## Appendix: Peak capacitive noise on a held victim wire at 24 nm pitch

### Problem

Three parallel local wires run side by side at a pitch of 24 nm, with air gaps between them. The middle wire is the victim. A driver holds its near end at ground through a resistance $R_d$, and its far end is open. The outer wires are possible aggressors. An aggressor that switches rises linearly from $0$ to $V$ in the time $t_r$, and one that stays quiet is held at ground.

The wires are a model of ruthenium lines. The metal enters through its resistivity alone, which is an assumed number, so the results belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| pitch | $p$ | 24 nm | given |
| wire width | $w$ | 12 nm | given |
| wire height | $h$ | 30 nm | given |
| wire length | $L$ | 10 µm | given |
| dielectric liner on each side wall | $t_l$ | 2 nm | given |
| distance to the conducting plane above, and to the one below | $d$ | 30 nm | given |
| swing of the aggressor | $V$ | 0.7 V | given |
| duration of the ramp | $t_r$ | 10 ps | given |
| permitted noise peak | $V_{\max}$ | 0.2 V | given |
| relative permittivity of the liner | $k_l$ | 4 | assumed |
| relative permittivity above and below the wire | $k_d$ | 3 | assumed |
| effective resistivity of the wire | $\rho$ | 250 Ω nm | assumed |
| holding resistance of the driver | $R_d$ | 8000 Ω | assumed |

The model has these further premises:

- The air gap fills the space between the liners over the full wire height and has relative permittivity 1.
- Capacitances are those of parallel plates, without fringing fields. The planes above and below are grounded.
- The potential of each outer wire is the same along its whole length.
- The driver is a linear resistor, and the far end carries no load capacitance.

Find:

(a) the capacitances and the resistance of the victim;

(b) a lumped formula for the noise peak at the far end, and its value when one aggressor switches and when both switch together;

(c) the peak for one aggressor if the air gap is filled with the dielectric of permittivity $k_d$;

(d) the shortest ramp for which two aggressors keep the lumped peak within $V_{\max}$;

(e) the corrections to (b) and (d) when the victim is treated as a distributed line.

### Solution

#### (a) Capacitances and resistance

Between two facing side walls lie two liners and an air gap of width $g = p - w - 2t_l$ = 8 nm. These layers are in series, so the coupling capacitance per length to one neighbour is

$$c_c = \frac{\varepsilon_0 h}{2t_l/k_l + g}.$$

The planes above and below act in parallel:

$$c_g = \frac{2\varepsilon_0 k_d w}{d}.$$

The values are $c_c$ = 29.5 aF/µm and $c_g$ = 21.3 aF/µm. The total capacitance per length counts both neighbours:

$$c = 2c_c + c_g.$$

This gives $c$ = 80.3 aF/µm. Over the length $L$ the victim has the total capacitance $C = cL$ = 0.803 fF.

When one aggressor switches, the coupling to it is $C_c = c_cL$ = 0.295 fF. The quiet neighbour is at ground, so its coupling belongs to the ground capacitance, $C_g = (c_g + c_c)L$ = 0.508 fF. When both switch, $C_c$ doubles and $C_g = c_gL$. The sum $C = C_g + C_c$ is the same in both cases.

The wire resistance is

$$R_w = \frac{\rho L}{wh},$$

which gives 6.94 kΩ.

#### (b) Lumped formula and noise peaks

**Node equation.** Let the victim be a single node at voltage $v(t)$, tied to ground by a holding resistance $R$. The currents that leave the node sum to zero:

$$\frac{v}{R} + C_g\frac{dv}{dt} + C_c\frac{d(v - v_a)}{dt} = 0,$$

where $v_a$ is the aggressor voltage. With $\tau = R(C_g + C_c)$ this becomes

$$\tau\frac{dv}{dt} + v = RC_c\frac{dv_a}{dt}.$$

During the ramp $dv_a/dt = V/t_r$. The solution that starts from $v(0) = 0$ is

$$v(t) = \frac{VRC_c}{t_r}\left(1 - e^{-t/\tau}\right), \qquad 0 \le t \le t_r.$$

It rises throughout the ramp. Afterwards the right-hand side of the node equation is zero and $v$ decays as $e^{-(t - t_r)/\tau}$. The peak therefore falls at $t = t_r$:

$$V_p = \frac{VRC_c}{t_r}\left[1 - \exp\left(-\frac{t_r}{R(C_g + C_c)}\right)\right].$$

An equivalent form separates the capacitive divider from the leakage through $R$:

$$V_p = \frac{VC_c}{C_g + C_c}\,f\!\left(\frac{t_r}{\tau}\right), \qquad f(x) = \frac{1 - e^{-x}}{x} = \int_0^1 e^{-sx}\,ds.$$

The integral shows that $f$ falls steadily from $f(0) = 1$ as $x$ grows. Two limits follow:

- For $t_r/\tau \to 0$, $V_p \to VC_c/(C_g + C_c)$. This is charge sharing, and $R$ drops out.
- For $t_r/\tau \to \infty$, $V_p \to VRC_c/t_r$. The whole coupling current then flows through $R$.

**Choice of $R$ for a resistive wire.** The slow limit fixes the lumped resistance. Measure $x$ from the driver. In a slow ramp the coupling injects the steady current $c_aV/t_r$ per length, where $c_a = C_c/L$. The current that passes position $x$ towards the driver is the current injected beyond $x$, namely $c_a(L - x)V/t_r$. The voltage at the far end is the drop across the driver plus the drop along the wire:

$$v(L) = \frac{V}{t_r}\left[R_dc_aL + \frac{R_w}{L}\int_0^L c_a(L - x)\,dx\right] = \frac{VC_c}{t_r}\left(R_d + \frac{R_w}{2}\right).$$

Comparison with the slow limit of the lumped formula gives

$$R = R_d + \frac{R_w}{2}.$$

The fast limit does not depend on $R$. It also agrees with the distributed wire, because a uniform line that has had no time to lose charge sits at $VC_c/C$ everywhere. The lumped formula with this $R$ thus has the correct far-end voltage in both limits.

**Values.** The holding resistance is

$R$ = 8 kΩ + ½ × 6.94 kΩ = 11.5 kΩ.

The time constant is

$\tau = RC$ = 11.5 kΩ × 0.803 fF = 9.21 ps,

since 1 kΩ × 1 fF = 1 ps. Hence $t_r/\tau$ = 1.09.

For one aggressor the prefactor is

$VRC_c/t_r$ = 0.7 V × 11.5 kΩ × 0.295 fF / 10 ps = 0.237 V,

and the bracket is $1 - e^{-t_r/\tau}$ = 0.662. The peak is

$V_p$ = 0.157 V.

The charge-sharing limit for the same wire is 0.257 V, so leakage through $R$ during the ramp reduces the peak to the fraction $f$ = 0.610 of that limit.

For two aggressors $C_c$ doubles while $C$, and with it $\tau$, stays the same. The peak doubles to 0.314 V. One aggressor stays within the permitted 0.2 V, and two together exceed it.

#### (c) Filled gap

With the air replaced by the dielectric of permittivity $k_d$, the coupling per length becomes

$$c_c' = \frac{\varepsilon_0 h}{2t_l/k_l + g/k_d},$$

which is 72.4 aF/µm. The time constant becomes $\tau' = R(2c_c' + c_g)L$ = 19.1 ps, and the peak for one aggressor is 0.238 V.

Both factors of the second form of $V_p$ contribute to the increase. The divider $c_c/(2c_c + c_g)$ grows with $c_c$. The time constant also grows, so $t_r/\tau$ falls and $f$ rises. In this model the air gap lowers the peak from 0.238 V to 0.157 V, which brings a single aggressor from above the permitted value to below it.

#### (d) Shortest permitted ramp

For two aggressors the charge-sharing limit is 0.515 V. The condition $V_p = V_{\max}$ reads

$$f(x) = y, \qquad x = \frac{t_r}{\tau}, \qquad y = \frac{V_{\max}}{2Vc_c/c}.$$

Here $y$ = 0.389. Because $y < 1$ and $f$ falls steadily from 1 to 0, there is one solution, and every longer ramp gives a lower peak.

To solve for $x$, write the condition as $1 - e^{-x} = yx$ and set $z = x - 1/y$. Then $yz = -e^{-x}$, and multiplication by $e^z/y$ gives

$$ze^z = -\frac{1}{y}e^{-1/y}.$$

One root is $z = -1/y$, which means $x = 0$ and is not a solution of $f(x) = y$. The other lies on the principal branch $W_0$ of the Lambert function:

$$x = \frac{1}{y} + W_0\!\left(-\frac{1}{y}e^{-1/y}\right).$$

This yields $x$ = 2.32, and the shortest ramp is

$t_r = x\tau$ = 2.32 × 9.21 ps = 21.4 ps.

#### (e) Distributed victim

**Line equation.** Let $\eta = 1 - x/L$ be the scaled distance from the far end, and let $T = R_wC$. Current conservation on a short piece of the victim gives, during the ramp,

$$\frac{\partial v}{\partial t} = \frac{1}{T}\frac{\partial^2 v}{\partial \eta^2} + S, \qquad S = \frac{VC_c}{Ct_r}.$$

No current flows at the open end, so $\partial v/\partial\eta = 0$ at $\eta = 0$. At the driver the wire current equals $v/R_d$, so $\partial v/\partial\eta = -bv$ at $\eta = 1$, with $b = R_w/R_d$ = 0.868.

**Time of the peak.** Let $H(\eta, t)$ be the voltage that remains at time $t$ when the line starts at the uniform value 1 and has no source. By the maximum principle $0 \le H \le 1$. A later profile thus starts no higher than the first one, and the comparison principle then makes $H$ non-increasing in time. The far-end noise is

$$v = S\int_0^{t}H(0, s)\,ds \quad (t \le t_r), \qquad v = S\int_{t - t_r}^{t}H(0, s)\,ds \quad (t > t_r).$$

The first expression does not fall with $t$ and the second does not rise, so the peak is again reached at $t_r$. It equals $VC_c/C$ times the mean of $H(0, s)$ over the ramp, and a longer ramp cannot raise it.

**Modes.** The functions $\cos\mu_n\eta$ meet both end conditions if

$$\mu_n\tan\mu_n = b.$$

They are the complete orthogonal set of a regular Sturm–Liouville problem. The constant 1 has the expansion coefficients

$$a_n = \frac{\int_0^1\cos\mu_n\eta\,d\eta}{\int_0^1\cos^2\mu_n\eta\,d\eta} = \frac{2\sin\mu_n}{\mu_n + \sin\mu_n\cos\mu_n}.$$

Each mode decays at the rate $\mu_n^2/T$. Integration of $H(0, s) = \sum_n a_ne^{-\mu_n^2s/T}$ over the ramp gives the peak

$$V_p^{\rm line} = \frac{VC_c}{C}\,\frac{T}{t_r}\sum_{n=1}^{\infty}\frac{a_n}{\mu_n^2}\left(1 - e^{-\mu_n^2t_r/T}\right).$$

**Values.** Here $T$ = 5.57 ps. The first four roots and their weights are:

| $n$ | $\mu_n$ | $a_n/\mu_n^2$ |
|---|---|---|
| 1 | 0.8162 | 1.66 |
| 2 | 3.392 | −0.0119 |
| 3 | 6.418 | 9.94 × 10⁻⁴ |
| 4 | 9.516 | −2.09 × 10⁻⁴ |

The omitted terms can be bounded. For every root $\sin\mu_n\cos\mu_n > 0$ and $|\sin\mu_n| \le |\tan\mu_n| = b/\mu_n$, hence $|a_n|/\mu_n^2 \le 2b/\mu_n^4$. Since $\mu_n > (n - 1)\pi$ for $n \ge 2$, the terms from $n = 5$ onwards change the two-aggressor peak by at most

$$\frac{2VC_c}{C}\,\frac{T}{t_r}\,\frac{2b}{\pi^4}\sum_{k=4}^{\infty}\frac{1}{k^4},$$

where $C_c$ is the coupling to one aggressor. This bound is 0.038 mV.

The four terms give a peak of 0.165 V for one aggressor and 0.330 V for two. The lumped formula lies below the distributed result by 4.7 %.

For the shortest ramp, set the two-aggressor peak equal to $V_{\max}$ and solve for $t_r$ with the same four terms. The result is 22.0 ps, compared with 21.4 ps from the lumped formula. The distributed value is the longer one, and it sets the requirement for this model line.

How long must the ramp be for the noise peak to stay within $V_{\max}$? The plot shows the far-end peak against $t_r$ for one and two aggressors, from the lumped formula and from the four-term distributed result, with the air gap in place, $V$ = 0.7 V, $R_d$ = 8000 Ω and the wire dimensions held fixed. The peak falls as the ramp lengthens, and two aggressors need a much longer ramp than one to come down to the permitted value.

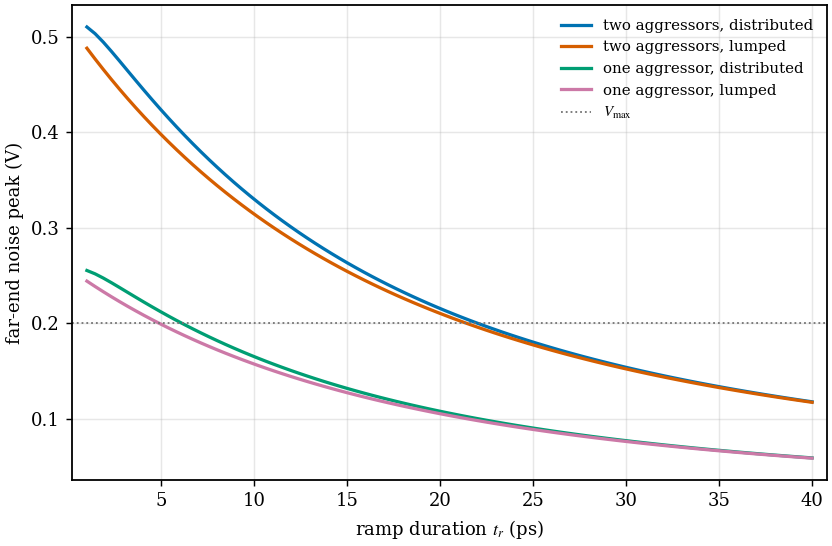

### Results

| Quantity | Lumped victim | Distributed victim |
|---|---|---|
| peak, one aggressor | 0.157 V | 0.165 V |
| peak, two aggressors | 0.314 V | 0.330 V |
| shortest ramp for a peak of 0.2 V, two aggressors | 21.4 ps | 22.0 ps |